FALL-OFF AND HALF-PRESSURE OF A UNIMOLECULAR DECAY: SF₆ IN ARGON BEHIND A SHOCK WAVE

QUESTION (20 marks)

SF₆, highly diluted in argon, is heated by a shock wave to a constant temperature T. Collisions with argon activate and deactivate SF₆, and activated SF₆ decays.

(a) Derive the steady-state rate constant k_uni and write it with its low-density and high-density constants. [4]
(b) Find the ratio of the activation and deactivation constants for s classical oscillators and a threshold energy E₀. [4]
(c) Solve the two rate equations without the steady-state condition and bound the error of k_uni. [5]
(d) Find the half-pressure and the order in the argon density on either side of it. [4]
(e) Evaluate the model at 1800 K and 100 kPa. [3]

PREMISES AND CONVENTIONS

1. A is an SF₆ molecule with vibrational energy below E₀, and A* is one with energy E₀ or more. M is an argon atom. Square brackets denote number densities, and a = [A], b = [A*].

2. The model has three steps:

   A + M → A* + M      activation, constant k₁
   A* + M → A + M      deactivation, constant k₋₁
   A* → SF₅ + F        decay, constant k₂

   All three constants are positive and depend on T alone. Thus k₂ is one number for all activated molecules.

3. T and [M] stay constant after the shock. Collisions between SF₆ molecules and the recombination of SF₅ with F are left out.

4. The gas is ideal, and its total density is set equal to [M] because of the high dilution. Hence p = [M]k_BT, where k_B is the Boltzmann constant.

5. Before the shock no molecule is activated, so b = 0 at t = 0.

The constants k₁ and k₋₁ have the unit cm³/s, while k₂ and k_uni have the unit 1/s.

SOLUTION

(a) Steady-state rate constant [4 marks]

Activation removes A and deactivation restores it. A* is formed by activation and lost by deactivation and decay. The rate equations are therefore

   da/dt = −k₁[M]a + k₋₁[M]b                    (1)
   db/dt = k₁[M]a − (k₋₁[M] + k₂)b              (2)

The steady-state condition sets the right side of (2) to zero:

   b = k₁[M]a / (k₋₁[M] + k₂)                   (3)

Products form at the rate k₂b. Define k_uni by k₂b = k_uni a. Inserting (3) gives

   k_uni = k₁k₂[M] / (k₋₁[M] + k₂)              (4)

Two limits of (4) define the constants of the fall-off curve. As [M] → 0, the denominator tends to k₂, so k_uni/[M] tends to

   k₀ = k₁                                      (5)

As [M] → ∞, division of numerator and denominator by [M] shows that k_uni tends to

   k∞ = k₁k₂/k₋₁                                (6)

Now multiply the numerator and denominator of (4) by k₁/k₋₁. The numerator becomes k₁[M] · k₁k₂/k₋₁ = k₀[M]k∞. The denominator becomes k₁[M] + k₁k₂/k₋₁ = k₀[M] + k∞. Hence

   k_uni = k₀[M]k∞ / (k₀[M] + k∞)               (7)

Taking the reciprocal gives the equivalent form

   1/k_uni = 1/k∞ + 1/(k₀[M])                   (8)

The two terms of (8) add like the resistances of two elements in series: the second belongs to activation by collisions, the first to decay from a thermally populated A*.

(b) Ratio of activation to deactivation [4 marks]

Let K = k₁/k₋₁. Without decay, (1) and (2) have an equilibrium at k₁[M]a = k₋₁[M]b. The density [M] cancels, and K = b/a at equilibrium. If f is the equilibrium fraction of molecules with energy E₀ or more, then

   K = f/(1 − f)                                (9)

The constants k₁ and k₋₁ keep their values when decay is switched on, by premise 2, so (9) continues to hold.

To find f, treat the vibrations as s independent classical harmonic oscillators. For one oscillator of angular frequency ω, the curve of constant energy ε in phase space is an ellipse of area 2πε/ω. The area between ε and ε + dε is 2πdε/ω, which does not depend on ε. The Boltzmann factor then gives the normalised distribution of y = ε/(k_BT):

   P₁(y) = e^(−y)

For n oscillators the claim is

   Pₙ(y) = yⁿ⁻¹e^(−y)/(n − 1)!                  (10)

It holds for n = 1. If it holds for n, one further oscillator supplies the remaining energy z − y, and

   Pₙ₊₁(z) = ∫₀^z [yⁿ⁻¹e^(−y)/(n − 1)!] e^(−(z−y)) dy
           = e^(−z) ∫₀^z yⁿ⁻¹/(n − 1)! dy
           = zⁿe^(−z)/n!

This is (10) with n + 1 in place of n, so (10) holds for every positive integer n.

Put x = E₀/(k_BT). The fraction f is the integral of P_s from x to infinity. Define

   Iₙ = ∫ₓ^∞ yⁿe^(−y)/n! dy

Integration by parts gives, for n ≥ 1,

   Iₙ = xⁿe^(−x)/n! + Iₙ₋₁

and I₀ = e^(−x). Repeated use of this relation from n = s − 1 down to n = 0 yields

   f = I_(s−1) = e^(−x) Σ xʲ/j!,   j = 0, 1, …, s − 1      (11)

Equations (5), (6) and (9) now give

   k₀ = k₋₁K   and   k∞ = k₂K                   (12)

(c) Solution without the steady-state condition [5 marks]

Equations (1) and (2) are linear with constant coefficients. Insert a and b proportional to e^(−λt). A nonzero solution requires

   (k₁[M] − λ)(k₋₁[M] + k₂ − λ) − k₁k₋₁[M]² = 0

Write D = k₋₁[M] + k₂. Expanding the product gives

   g(λ) = λ² − (D + k₁[M])λ + k₁k₂[M] = 0       (13)

The signs of g locate the roots:

   g(0) = k₁k₂[M] > 0
   g(k₁[M]) = −k₁k₋₁[M]² < 0

Because g is a parabola that opens upwards, the smaller root λ₁ lies between 0 and k₁[M], and the larger root λ₂ lies above k₁[M]. The sum of the roots is D + k₁[M], so

   λ₂ = D + k₁[M] − λ₁ > D                      (14)

With a = a₀ and b = 0 at t = 0, equation (1) also fixes the initial slope da/dt = −k₁[M]a₀. The solution with these two initial values is

   a(t) = a₀[(λ₂ − k₁[M])e^(−λ₁t) + (k₁[M] − λ₁)e^(−λ₂t)]/(λ₂ − λ₁)      (15)

At t = 0 the bracket equals λ₂ − λ₁, which gives a₀. Its slope at t = 0 is −k₁[M](λ₂ − λ₁), which gives the required initial slope. Both amplitudes in (15) are positive.

The second exponential decays in a time 1/λ₂, shorter than 1/D by (14). Once it has died out, a and b both fall as e^(−λ₁t), and so does their sum. The total SF₆ density then obeys a first-order law with the constant λ₁.

It remains to compare λ₁ with k_uni. The product of the roots is k₁k₂[M], so λ₁ = k₁k₂[M]/λ₂. Equation (4) reads k_uni = k₁k₂[M]/D. Let q = k₁[M] − λ₁, which lies between 0 and k₁[M]. With λ₂ = D + q,

   λ₁/k_uni = D/(D + q)
   1 − λ₁/k_uni = q/(D + q)                     (16)

The right side of (16) is positive and grows with q. Replacing q by the larger k₁[M], and then D by the smaller k₋₁[M], increases it each time:

   0 < 1 − λ₁/k_uni < k₁[M]/(k₋₁[M] + k₁[M]) = K/(1 + K) = f      (17)

The last equality follows from (9). Within the model, the steady-state constant exceeds the slow decay constant by a relative amount smaller than the thermal fraction f, at every argon density. Equation (7) is thus justified when f ≪ 1 and t ≫ 1/λ₂.

(d) Half-pressure and order in [M] [4 marks]

Set k_uni = k∞/2 in (7) and divide by k∞:

   k₀[M]/(k₀[M] + k∞) = 1/2
   2k₀[M] = k₀[M] + k∞
   [M]½ = k∞/k₀ = k₂/k₋₁                        (18)

The last form follows from (12), where K cancels. At the half-density an activated molecule is therefore deactivated as often as it decays: k₋₁[M]½ = k₂. The ideal-gas law gives the half-pressure

   p½ = k_BT k∞/k₀ = k_BT k₂/k₋₁                (19)

With the reduced density u = [M]/[M]½, which equals p/p½ at fixed T, equation (7) becomes

   k_uni/k∞ = u/(1 + u)                         (20)

Low density. Since k₀[M] = uk∞, the relative shortfall of k_uni from k₀[M] is

   1 − k_uni/(k₀[M]) = 1 − 1/(1 + u) = u/(1 + u) < u

For u ≪ 1, k_uni is proportional to [M], with the factor k₀.

High density. The relative shortfall of k_uni from k∞ is

   1 − k_uni/k∞ = 1/(1 + u) < 1/u

For u ≫ 1, k_uni is independent of [M] to within this fraction.

Between the limits, the local order in [M] is the logarithmic slope of (20):

   m = d ln k_uni/d ln [M] = 1 − u/(1 + u) = 1/(1 + u)      (21)

It falls from 1 at u → 0 through 1/2 at the half-pressure to 0 at u → ∞. The rate k_uni a carries one further order in a, so its overall order falls from 2 to 1.

(e) Numerical illustration [3 marks]

The given conditions are T = 1800 K and p = 100 kPa. The parameters of the model are assumed:

   threshold energy         E₀ = 4 eV
   number of oscillators    s = 10
   deactivation constant    k₋₁ = 4 × 10⁻¹⁰ cm³/s
   decay constant           k₂ = 10⁹ 1/s

All results below belong to this model and are not measured properties of SF₆.

Activation. The reduced threshold is x = E₀/(k_BT) = 25.8. Equation (11) gives f = 1.31 × 10⁻⁴, and (9) gives K = 1.31 × 10⁻⁴. From (12),

   k₀ = 5.25 × 10⁻¹⁴ cm³/s
   k∞ = 1.31 × 10⁵ 1/s

Half-pressure. Equations (18) and (19) give

   [M]½ = 2.50 × 10¹⁸ 1/cm³
   p½ = 62.1 kPa

Rate constant at the given pressure. The argon density is [M] = p/(k_BT) = 4.02 × 10¹⁸ 1/cm³, so u = 1.61. Equation (7) gives

   k_uni = 8.10 × 10⁴ 1/s

This is 0.617 of k∞. The local order in [M] is m = 0.383, which is below 1/2 because the given pressure lies above the half-pressure.

How does k_uni pass from one limit to the other as the argon pressure rises? The plot shows (7) against p at T = 1800 K, with the assumed parameters E₀, s, k₋₁ and k₂ held fixed, together with the limits k₀[M] and k∞. The curve follows k₀[M] at low pressure, reaches half of k∞ at p½, where the two limiting lines cross, and levels off towards k∞ at high pressure.

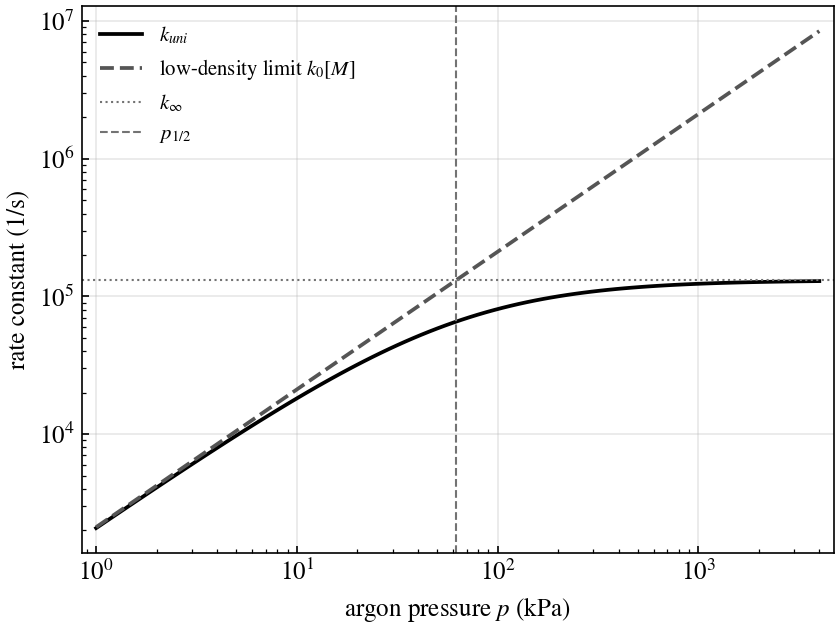

Check of the steady state. The smaller root of (13) is λ₁ = 8.10 × 10⁴ 1/s. The relative difference 1 − λ₁/k_uni is 5.0 × 10⁻⁵, which is below f as (17) requires. The initial transient decays in 1/λ₂ = 0.383 ns, while the slow decay has the time constant 1/λ₁ = 12.4 µs.

Final result: k_uni = k₀[M]k∞/(k₀[M] + k∞), with half-pressure p½ = k_BT k∞/k₀ = 62.1 kPa for the assumed parameters at 1800 K.